## The deep conduction-band tail for short-range Gaussian disorder

### Model and result

An electron of effective mass $m$ moves in three dimensions in an isotropic parabolic band and a Gaussian random potential:

$$H=H_0+V,\qquad H_0=-\frac{\hbar^2}{2m}\nabla^2,\qquad \overline{V}=0,\qquad \overline{V(\mathbf r)V(\mathbf r')}=\gamma\,\delta(\mathbf r-\mathbf r').\tag{1}$$

The bar denotes the disorder average, and $\gamma$ has the dimension of energy squared times volume. Let $g(E)$ be the averaged density of states per unit volume and spin direction at energy $-E$, so that $E>0$ is the depth below the band edge. The depth defines a length and a dimensionless number,

$$\ell=\frac{\hbar}{\sqrt{2mE}},\qquad \Lambda=\frac{E^2\ell^3}{\gamma}=\frac{\hbar^3E^{1/2}}{(2m)^{3/2}\gamma}.\tag{2}$$

The delta function stands for a covariance of integral $\gamma$ and range $b\ll\ell$. We take the components of $V$ with wavelengths far below $\ell$ to shift the band edge by a constant, and we put the zero of energy at the shifted edge.

We shall derive in two ways that, for $\Lambda\to\infty$,

$$\ln\!\left[E\ell^3g(E)\right]\simeq-S,\qquad S=C\,\frac{\hbar^3E^{1/2}}{m^{3/2}\gamma},\tag{3}$$

where $C$ is a pure number. The sign $\simeq$ means that the ratio of the two sides tends to one. A power of $\Lambda$ multiplying $g$ therefore leaves (3) unchanged.

### A variational lemma

For a nonzero real function $u(\mathbf x)$ of the dimensionless position $\mathbf x=\mathbf r/\ell$, square integrable together with its gradient, define

$$K=\int|\nabla u|^2d^3x,\quad N=\int u^2d^3x,\quad Q=\int u^4d^3x,\quad W[u]=\frac{(K+N)^2}{Q}.$$

The power 4 lies between 2 and the critical Sobolev power 6 of three dimensions. Under this condition the Sobolev inequality, Schwarz symmetrisation and the Strauss compactness lemma show that $W$ has a positive minimum, attained by a positive radial function $f$.

Setting the variation of $W$ to zero gives $-\nabla^2f+f=[(K+N)/Q]f^3$. Multiplying $f$ by a constant leaves $W$ unchanged, so we choose the amplitude that makes $K+N=Q$. With a subscript marking values at $f$,

$$-\nabla^2f+f=f^3,\qquad W[u]\ge W[f]=Q_f.\tag{4}$$

The differential equation makes $(K+N)/2-Q/4$ stationary. For the dilated function $f(\mathbf x/s)$ this expression is $sK_f/2+s^3(N_f/2-Q_f/4)$, and its derivative must vanish at $s=1$. Together with $K_f+N_f=Q_f$ this gives

$$K_f=3N_f,\qquad Q_f=4N_f.\tag{5}$$

### First derivation: the most probable well

We find the most probable potential that binds a state at depth $E$ and then count such wells.

Divide space into cells of volume $v$, with $b^3\ll v\ll\ell^3$. By (1), the cell averages of $V$ are independent Gaussian variables of variance $\gamma/v$. Their joint probability density is proportional to $\exp(-\sum_i vV_i^2/2\gamma)$, which in continuum notation is $e^{-\mathcal S[V]}$ with

$$\mathcal S[V]=\frac{1}{2\gamma}\int V^2d^3r=\frac{\Lambda}{2}\int w^2d^3x,\qquad V(\mathbf r)=E\,w(\mathbf x).\tag{6}$$

In these variables $H=E(-\nabla^2+w)$. A level at or below $-E$ exists when $-\nabla^2+w$ has a level at or below $-1$, a condition that does not contain $\Lambda$. By Laplace's method, the logarithm of its probability for large $\Lambda$ is minus the least value of $\mathcal S$ among the potentials that satisfy it.

Let $w$ be such a potential and $u$ the corresponding real eigenfunction. Then $K+\int wu^2d^3x\le-N$, and the Cauchy–Schwarz inequality gives

$$K+N\le-\int wu^2d^3x\le\left(\int w^2d^3x\right)^{1/2}Q^{1/2}.$$

Squaring and using the lemma,

$$\int w^2d^3x\ge W[u]\ge Q_f.\tag{7}$$

The well $w=-f^2$ attains this bound. Its squared integral is $Q_f$, and (4) reads $(-\nabla^2-f^2)f=-f$, so it has a level at $-1$. Since $f$ has no node, this level is its ground state. The optimum fluctuation and its cost are thus

$$V_*(\mathbf r)=-Ef^2(\mathbf r/\ell),\qquad S=\frac{\Lambda Q_f}{2}.\tag{8}$$

By (5), the electron in this well has mean kinetic energy $3E$ and mean potential energy $-4E$.

Because the probability is exponentially small, the wells lie far apart on the scale $\ell$, and we count their levels independently. We take the integration over the position of a well and over fluctuations about $V_*$ to supply a power $\Lambda^\nu$. The number of states per unit volume below $-E$ is then $\mathcal N\propto\ell^{-3}\Lambda^\nu e^{-S}$. Since $\ell^{-3}\propto E^{3/2}$, while $\Lambda$ and $S$ are proportional to $E^{1/2}$,

$$g=-\frac{d\mathcal N}{dE}=\frac{\mathcal N}{2E}\,(S-3-\nu).$$

Hence $\ln(E\ell^3g)\simeq-S$. Inserting (2) into (8) gives (3), with

$$C=\frac{Q_f}{2^{5/2}}=\frac{N_f}{\sqrt2}.\tag{9}$$

### Second derivation: a saddle point of the averaged Green function

Here we average over the disorder first and obtain $g$ from the resolvent:

$$g=\frac1\pi\,\mathrm{Im}\,\overline G,\qquad G=\langle\mathbf r|(H+E-i0)^{-1}|\mathbf r\rangle.$$

Introduce a real field $\boldsymbol\phi$ with $n$ components, called replicas. Gaussian integration gives

$$G=\frac{i}{Z^n}\int\mathcal D\boldsymbol\phi\;\phi_1^2(\mathbf r)\exp\left[-\frac i2\int\boldsymbol\phi\cdot(H+E-i0)\boldsymbol\phi\;d^3r'\right],$$

where $Z$ is the integral of the exponential for one component. The term $-i0$ makes the integral converge. In the limit $n\to0$ the factor $Z^{-n}$ becomes one, and $V$ remains in the exponent, where it appears linearly. Its Gaussian average is

$$\overline{\exp\left[-\frac i2\int V\boldsymbol\phi^2d^3r\right]}=\exp\left[-\frac\gamma8\int(\boldsymbol\phi^2)^2d^3r\right].$$

Substitute $\boldsymbol\phi=e^{-i\pi/4}\boldsymbol\chi$, so that each component of $\boldsymbol\chi$ runs along the line $e^{i\pi/4}\mathbb R$. The Jacobian is a constant to the power $n$ and tends to one. We obtain

$$\overline G=\lim_{n\to0}\int\mathcal D\boldsymbol\chi\;\chi_1^2(\mathbf r)\,e^{-\mathcal A},\qquad \mathcal A=\int\left[\frac12\boldsymbol\chi\cdot(H_0+E)\boldsymbol\chi-\frac\gamma8(\boldsymbol\chi^2)^2\right]d^3r.$$

The rescaling $\boldsymbol\chi=(2E/\gamma)^{1/2}\mathbf u(\mathbf x)$ collects all parameters in one factor:

$$\mathcal A=\Lambda\left(K+N-\frac Q2\right).\tag{10}$$

Here $K$ and $N$ are summed over components, and $Q=\int(\mathbf u^2)^2d^3x$. For large $\Lambda$ we apply steepest descent. The saddles obey

$$-\nabla^2\mathbf u+\mathbf u=(\mathbf u^2)\,\mathbf u.\tag{11}$$

Expansion about the saddle $\mathbf u=0$ generates the perturbation series in $\gamma$. Its terms are built from the covariance and the kernel of $(H_0+E)^{-1}$, which is real for $E>0$. At finite $b$ each term is therefore real and contributes nothing to $g$.

For a nonzero real saddle, multiplying (11) by $\mathbf u$ and integrating gives $K+N=Q$. On the surface defined by this relation, $\mathcal A=\Lambda W/2$. The gradient of the length $|\mathbf u|$ is no larger in magnitude than the gradient of $\mathbf u$, so $W[\mathbf u]\ge W[|\mathbf u|]\ge Q_f$. A nonzero real saddle of least action is thus $\mathbf u=\mathbf e f$, with $\mathbf e$ a constant unit vector.

To see that this saddle gives an imaginary part, vary its amplitude, $\mathbf u=t\,\mathbf e f$:

$$\mathcal A=a\left(t^2-\frac{t^4}{2}\right),\qquad a=\Lambda Q_f.$$

Along real $t$ the action has a maximum at $t=1$. Deform the ray $\arg t=\pi/4$ into the real segment from 0 to 1, followed by the curve $t^2=1+is$ with $s\ge0$. The segment contributes a real number. On the curve $\mathcal A=a(1+s^2)/2$, so

$$\mathrm{Im}\int e^{-\mathcal A}dt=e^{-a/2}\,\mathrm{Re}\int_0^\infty\frac{e^{-as^2/2}\,ds}{2\sqrt{1+is}}\simeq\sqrt{\frac{\pi}{8a}}\;e^{-a/2}.\tag{12}$$

The saddle minimises $\mathcal A$ on the surface $K+N=Q$, which has codimension one. There is consequently no second independent direction of negative curvature to supply another factor of $i$.

Three translations and $n-1$ rotations of $\mathbf e$ leave the action unchanged. They are integrated as collective coordinates, with Jacobians that are powers of $\Lambda$. The integral of $e_1^2$ over the unit sphere is $\pi^{n/2}/\Gamma(1+n/2)$, which tends to one, so the contribution survives as $n\to0$. We take the Gaussian integral over the remaining directions to be finite and nonzero once the edge shift is removed. Then

$$\ln\!\left[E\ell^3g(E)\right]\simeq-\frac{\Lambda Q_f}{2}=-\frac{Q_f}{2^{5/2}}\,\frac{\hbar^3E^{1/2}}{m^{3/2}\gamma},$$

which is (3) with the constant (9).

### What each route assumes

**Both routes** assume independent electrons in one isotropic parabolic band, Gaussian statistics of $V$ up to the amplitude of the well (8), and a depth measured from the shifted edge. Both use the lemma (4). The conditions $S\gg1$ and $b\ll\ell$ confine the depth to

$$\frac{\gamma^2m^3}{C^2\hbar^6}\ll E\ll\frac{\hbar^2}{2mb^2}.$$

**The first route** assumes that Laplace's method applies to the distribution of potentials, that distant wells contribute independent levels, and that the prefactor of $\mathcal N$ is a power of $\Lambda$ and may be differentiated as such. It needs no analytic continuation, and (7) proves that its well is a global optimum.

**The second route** makes no assumption about separate wells. It assumes that results for integer $n$ can be continued to $n=0$, that the contour of the full field can be deformed as in (12), and that the real saddle of least action dominates the imaginary part. It also assumes a finite, nonzero fluctuation determinant.

### The constant

By (4) and (9), any trial function gives an upper bound $C\le W[u]/2^{5/2}$. For $u=e^{-\kappa x}$, with $x=|\mathbf x|$, one finds $W=8\pi(1+\kappa^2)^2/\kappa^3$. This is least at $\kappa^2=3$, where the bound is $32\pi/(3\sqrt6)$, or 13.68.

To lower the bound, take $u=\sum_{k=1}^Mc_ke^{-\beta_kx^2}$ with $\beta_k=(5/2)^{k-3}$. Projecting the differential equation (4) on each Gaussian gives

$$\sum_l\left(1+\frac{6\beta_k\beta_l}{\beta_k+\beta_l}\right)\frac{c_l}{(\beta_k+\beta_l)^{3/2}}=\sum_{l,p,q}\frac{c_lc_pc_q}{(\beta_k+\beta_l+\beta_p+\beta_q)^{3/2}}.$$

A nonzero solution has $K+N=Q$, and hence $W=Q$. We solve by Newton's method, starting for $M=5$ from the trial coefficients 0.12, 0.47, 1.07, 1.55, 1.1, and for $M=6$ from the five-term solution with $c_6=0$. This gives the bounds 13.364 for $M=5$ and 13.363 for $M=6$. We adopt the latter as the value of $C$.

### A model IGZO conduction tail

Model the conduction band of amorphous indium gallium zinc oxide (IGZO) by (1), with an assumed mass of 0.34 $m_e$, where $m_e$ is the free-electron mass, and an assumed disorder strength $\gamma$ of 0.02 eV² nm³. The range $b$ is taken to be much smaller than each $\ell$ in the table, and the entries belong to this model.

The energy over which the factor $e^{-S}$ locally falls by $e$ is

$$E_s=\left(\frac{dS}{dE}\right)^{-1}=\frac{2E}{S}.$$

The last column repeats $S$ for an assumed heavier mass of 0.5 $m_e$ at the same $\gamma$.

| $E$ (meV) | $\ell$ (nm) | $S$ | $E_s$ (meV) | $S$, heavier mass |
|---|---|---|---|---|
| 25 | 2.12 | 11.2 | 4.46 | 6.29 |
| 50 | 1.50 | 15.9 | 6.31 | 8.89 |
| 100 | 1.06 | 22.4 | 8.92 | 12.6 |

Since $E_s\propto E^{1/2}$, the tail is a stretched exponential with no single decay energy.

The law $S\propto E^{1/2}$ in (3) makes $e^{-S}$ curve upward on a logarithmic scale, as the figure shows for the masses 0.34 $m_e$ and 0.5 $m_e$ at $\gamma$ = 0.02 eV² nm³. A simple exponential with the fixed decay energy 6.31 meV, matched in value and slope to the curve for the lighter mass at $E$ = 50 meV, falls below that curve on both sides. The heavier mass has the larger $e^{-S}$ throughout, and the ratio between the two tails grows with depth.

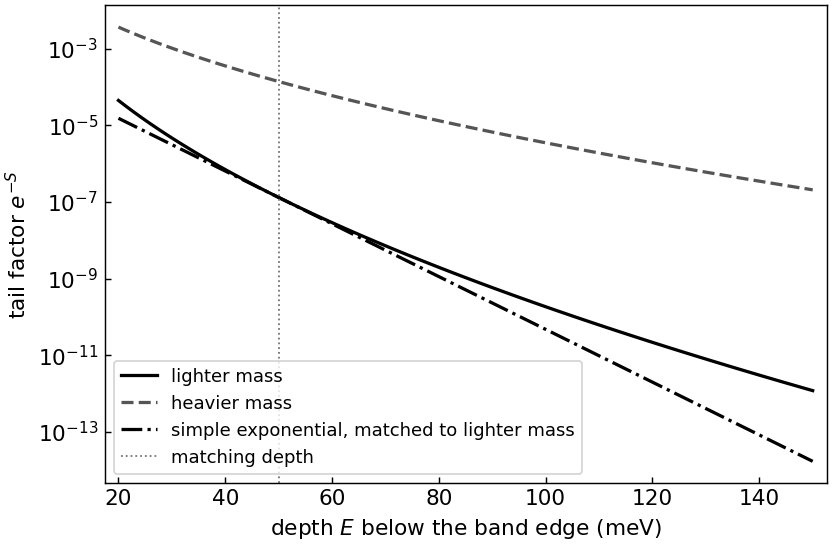

The mass enters through the size of the optimum well. At fixed $E$ the depth of $V_*$ is independent of $m$, while its volume scales as $\ell^3\propto m^{-3/2}$. A lighter electron needs a wider fluctuation of the same depth, and by (6) such a fluctuation is less probable. At equal $\gamma$ and $E$ the lighter electron therefore has the larger exponent and the weaker tail; for the two model masses the exponents differ by a factor of 1.78.